# Appendix: Shear and rotary inertia in the bending of a layered beam

## 1. Premises and conventions

A straight beam of uniform rectangular cross-section lies along $x$, with width $b$ along $y$ and thickness $h$ along $z$. The origin of $y$ and $z$ is the centroid of the section, so that

$$A=bh,\qquad I=\int z^2\,dA=\frac{bh^3}{12},\qquad r^2=\frac{I}{A}=\frac{h^2}{12}.$$

The derivation rests on these premises.

1. Strains and rotations are small, and the material is a homogeneous linear elastic continuum of mass density $\rho$.
2. The deflection $w(x,t)$ along $+z$ and the section rotation $\psi(x,t)$ are independent. The displacements that enter the kinetic energy are
$$u_x=-z\,\psi,\qquad u_z=w.$$
3. The lateral stresses $\sigma_{yy}$ and $\sigma_{zz}$ vanish, so that $\sigma_{xx}=E\,\varepsilon_{xx}$ with Young's modulus $E$ along $x$. The inertia of the lateral contraction is left out.
4. The shear stress $\tau=\sigma_{xz}$ is uniform across the width, and $G$ is the shear modulus in the $xz$ plane.

A prime denotes $\partial/\partial x$ and a dot $\partial/\partial t$. The displacements give the axial strain $\varepsilon_{xx}=-z\psi'$ and the shear angle

$$\gamma=\frac{\partial u_x}{\partial z}+\frac{\partial u_z}{\partial x}=w'-\psi .$$

Euler–Bernoulli theory is the special case $\gamma=0$ without rotary inertia. Here $\gamma$ is free. The bending moment and the shear force are defined as

$$M=-\int z\,\sigma_{xx}\,dA=EI\psi',\qquad Q=\int\tau\,dA=\kappa GA\,(w'-\psi).$$

The shear coefficient $\kappa$ accounts for the variation of $\tau$ over the thickness and is fixed next.

## 2. The shear coefficient

Consider static bending without distributed load. The axial stress is $\sigma_{xx}=-Mz/I$. Force balance along $x$ reads $\partial\sigma_{xx}/\partial x+\partial\tau/\partial z=0$, hence

$$\frac{\partial\tau}{\partial z}=\frac{M'z}{I}.$$

The faces $z=\pm h/2$ are free of traction, so integration gives

$$\tau=\frac{M'}{2I}\left(z^2-\frac{h^2}{4}\right).$$

Integrating over the section yields $Q=-M'$. Inserting this and $I=Ah^2/12$,

$$\tau=\frac{3Q}{2A}\left(1-\frac{4z^2}{h^2}\right).$$

The coefficient is chosen so that the shear energy per length, written with the resultant $Q$, equals that of this stress profile:

$$\frac{Q^2}{2\kappa GA}=b\int_{-h/2}^{h/2}\frac{\tau^2}{2G}\,dz
=\frac{Q^2}{2GA}\cdot\frac94\cdot\frac{8}{15}=\frac{6}{5}\,\frac{Q^2}{2GA}.$$

Therefore $\kappa=5/6$. As a further premise, this static value is kept for the moving beam.

## 3. Equations of motion

Let $p(x,t)$ be a transverse load per length and $P$ a transverse force at the end $x=L$, both positive along $+z$. Since the velocity components $\dot u_x=-z\dot\psi$ and $\dot u_z=\dot w$ are perpendicular, translation and rotation do not mix in the kinetic energy. The action is

$$S=\int dt\left\{\int_0^L\!\left[\tfrac12\rho A\dot w^2+\tfrac12\rho I\dot\psi^2-\tfrac12EI\psi'^2-\tfrac12\kappa GA(w'-\psi)^2+pw\right]dx+P\,w(L,t)\right\}.$$

By Hamilton's principle, $\delta S=0$ for variations that vanish at the initial and final times. Integration by parts and independent variation of $w$ and $\psi$ give

$$\rho A\ddot w=\left[\kappa GA(w'-\psi)\right]'+p, \tag{1}$$

$$\rho I\ddot\psi=EI\psi''+\kappa GA(w'-\psi). \tag{2}$$

The boundary terms at the free end give

$$\kappa GA(w'-\psi)=P,\qquad EI\psi'=0\qquad(x=L). \tag{3}$$

At a clamped end the section neither moves nor turns, so $w=\psi=0$ at $x=0$. The slope $w'$ is not prescribed there.

## 4. Static cantilever

Set $p=0$ and drop the time derivatives. Equation (1) makes the shear force constant, and (3) sets it equal to $P$. Equation (2) becomes $EI\psi''=-P$. Two integrations with $\psi'(L)=0$ and $\psi(0)=0$ give

$$\psi=\frac{P}{EI}\left(Lx-\frac{x^2}{2}\right).$$

The slope follows from $w'=\psi+P/(\kappa GA)$. Integration with $w(0)=0$ gives

$$w=\frac{P}{EI}\left(\frac{Lx^2}{2}-\frac{x^3}{6}\right)+\frac{Px}{\kappa GA},$$

and at the tip

$$\boxed{\,w(L)=\frac{PL^3}{3EI}+\frac{PL}{\kappa GA}\,} \tag{4}$$

The ratio of the shear term to the bending term is

$$\frac{w_s}{w_b}=\frac{3EI}{\kappa GAL^2}=\left(\frac{L_*}{L}\right)^2,\qquad L_*=r\sqrt{\frac{3E}{\kappa G}}. \tag{5}$$

Shear contributes more than bending when $L<L_*$. A small $G$ lengthens $L_*$, so slenderness $L\gg h$ alone does not make the shear term small.

## 5. Dispersion relation

For free waves on an infinite beam set $p=0$ and

$$w=W e^{i(kx-\omega t)},\qquad \psi=i\Psi e^{i(kx-\omega t)}.$$

Equations (1) and (2) become

$$\begin{pmatrix}\kappa GAk^2-\rho A\omega^2&-\kappa GAk\\-\kappa GAk&EIk^2+\kappa GA-\rho I\omega^2\end{pmatrix}\begin{pmatrix}W\\\Psi\end{pmatrix}=0. \tag{6}$$

A nonzero solution requires a vanishing determinant. In the expansion the terms $(\kappa GA)^2k^2$ cancel. Division by $\rho^2AI$ leaves

$$\omega^4-\omega^2\left[\frac{E+\kappa G}{\rho}k^2+\frac{\kappa GA}{\rho I}\right]+\frac{\kappa GE}{\rho^2}k^4=0.$$

Define

$$c_s=\sqrt{\frac{\kappa G}{\rho}},\quad c_b=\sqrt{\frac{E}{\rho}},\quad s=\frac{E}{\kappa G},\quad q=kr,\quad \Omega=\frac{\omega r}{c_s}.$$

Then

$$\Omega^4-(1+\beta)\,\Omega^2+sq^4=0,\qquad \beta=(1+s)q^2, \tag{7}$$

$$\Omega_\pm^2=\tfrac12\left[1+\beta\pm\sqrt D\right],\qquad D=(1+\beta)^2-4sq^4=1+2\beta+(1-s)^2q^4. \tag{8}$$

Since $D>0$, both roots are real. Their sum and, for $k\neq0$, their product are positive, so (7) gives two branches of real frequency.

### Long waves

The product of the roots is $sq^4$, so the lower root can be written as

$$\Omega_-^2=\frac{2sq^4}{1+\beta+\sqrt D}.$$

The Euler–Bernoulli frequency is $\omega_{EB}=k^2\sqrt{EI/(\rho A)}$, or $\Omega_{EB}^2=sq^4$ in the scaled variable. Hence

$$\frac{\omega_-}{\omega_{EB}}=\sqrt{\frac{2}{1+\beta+\sqrt D}}. \tag{9}$$

Because $4s\le(1+s)^2$, the term $4sq^4$ in $D$ is at most $\beta^2$. Thus $\sqrt D=1+\beta+O(\beta^2)$, and

$$\boxed{\,\frac{\omega_-}{\omega_{EB}}=1-\frac{(kr)^2}{2}\left(1+\frac{E}{\kappa G}\right)+O(\beta^2)\,} \tag{10}$$

The expansion parameter is $\beta$, so for large $s$ the condition $kr\ll1$ does not suffice.

The two terms in the bracket have separate origins. If the rotary inertia $\rho I\omega^2$ is deleted from (6), the determinant gives $\omega^2=\omega_{EB}^2/(1+sq^2)$, which contributes the term $E/(\kappa G)$. If instead $G\to\infty$ with the rotary inertia kept, division of the determinant by $\kappa GA$ gives $\omega^2=\omega_{EB}^2/(1+q^2)$, which contributes the term 1.

### Short waves

Let $V=(\omega/k)^2/c_s^2=\Omega^2/q^2$ be the squared phase speed in units of $c_s^2$. Dividing (7) by $q^4$ and rearranging gives

$$(V-1)(V-s)=\frac{V}{q^2}. \tag{11}$$

Take $s>1$, that is $E>\kappa G$. The difference between the left and right sides is positive at $V=0$, negative at $V=1$ and $V=s$, and positive for large $V$. One root therefore lies between 0 and 1, the other above $s$. For the lower root,

$$0<1-V=\frac{V}{q^2(s-V)}<\frac{1}{q^2(s-1)}\;\longrightarrow\;0\qquad(q\to\infty).$$

The phase speed of the lower branch stays below $c_s$ and saturates there:

$$\boxed{\,\frac{\omega_-}{k}\to\sqrt{\frac{\kappa G}{\rho}}\qquad(E>\kappa G)\,} \tag{12}$$

The product of the two values of $V$ is $s$, so the phase speed of the upper branch tends to $c_b$.

### Onset of the second branch

At $k=0$, (7) reduces to $\Omega^2(\Omega^2-1)=0$. The upper branch starts at $\Omega=1$:

$$\boxed{\,\omega_c=\frac{c_s}{r}=\sqrt{\frac{\kappa GA}{\rho I}}\,} \tag{13}$$

Since $\beta$ and $D$ in (8) increase with $q$, the upper branch rises from this value. At onset $W=0$, and all sections rotate in phase against the shear stiffness.

## 6. Illustration: a graphite flake beam with small $C_{44}$

The basal planes lie parallel to $xy$ and the $c$ axis is along $z$. For this orientation of a hexagonal crystal $G=C_{44}$. The compiled constants are $C_{11}=$ 1109 GPa, $C_{12}=$ 139 GPa and $C_{13}=$ 0 GPa (Savini 2010). With $C_{13}=0$, the condition $\sigma_{zz}=0$ gives $\varepsilon_{zz}=0$, and $\sigma_{yy}=C_{12}\varepsilon_{xx}+C_{11}\varepsilon_{yy}=0$ gives $\varepsilon_{yy}=-(C_{12}/C_{11})\varepsilon_{xx}$. Hence

$$E=\frac{\sigma_{xx}}{\varepsilon_{xx}}=C_{11}-\frac{C_{12}^2}{C_{11}},$$

which equals 1092 GPa.

The density follows from four carbon atoms of mass $m_C=$ 12.011 amu in the AB-stacked cell, $\rho=4m_C/(\tfrac{\sqrt3}{2}a^2c)$. With $a=$ 2.461 Å (300 K, Wikipedia) and $c=$ 6.7076 Å (297 K, Lebedeva 2016), $\rho=$ 2268 kg/m³.

The interlayer shear modulus is an assumed model parameter, $C_{44}=$ 1 GPa. The results below that depend on it belong to this model beam. Its dimensions are $h=$ 100 nm, $b=$ 200 nm and $L=$ 2000 nm, and the tip force is $P=$ 10⁻⁸ N. These values give $r=$ 28.9 nm and $s=E/(\kappa G)=$ 1310.

| Quantity | Value | Unit |
|---|---|---|
| Bending term $PL^3/(3EI)$ | 1.47 | nm |
| Shear term $PL/(\kappa GA)$ | 1.20 | nm |
| Tip deflection, (4) | 2.67 | nm |
| Crossover length $L_*$, (5) | 1810 | nm |
| Limiting speed $c_s$, (12) | 606 | m/s |
| Onset $\omega_c$ of second branch, (13) | 2.10 × 10¹⁰ | s⁻¹ |

Although the length is 20.0 times the thickness, shear supplies a fraction 0.450 of the tip deflection.

For a wave of length 20000 nm, $\beta=$ 0.108. The full relation (9) gives $\omega_-/\omega_{EB}=$ 0.9501, and the long-wave formula (10) gives 0.9461; they differ by less than 1%.

For a wave of length 1000 nm, $\beta=$ 43.1, and the expansion no longer applies. The full relation gives a phase speed of 599 m/s, which is 0.989 of $c_s$. Euler–Bernoulli theory would give 3980 m/s for the same wave.

The saturation of the lower branch at $c_s$, derived in (12), is shown here by the phase speed of the model beam as a function of wavelength, with $h=$ 100 nm, $C_{44}=$ 1 GPa and the above $E$ and $\rho$ held fixed. For long waves the full relation joins the Euler–Bernoulli curve. Toward short waves it levels off just below $c_s$, while the Euler–Bernoulli speed keeps rising.

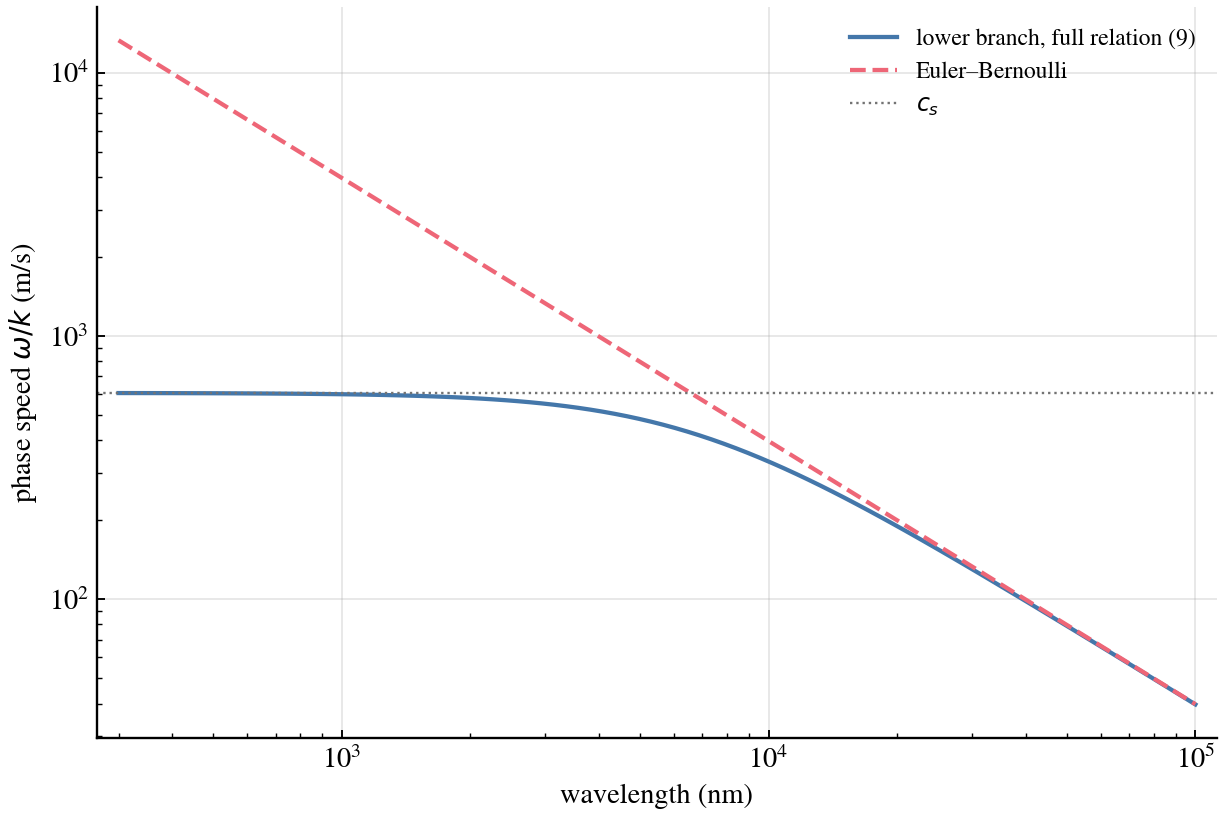

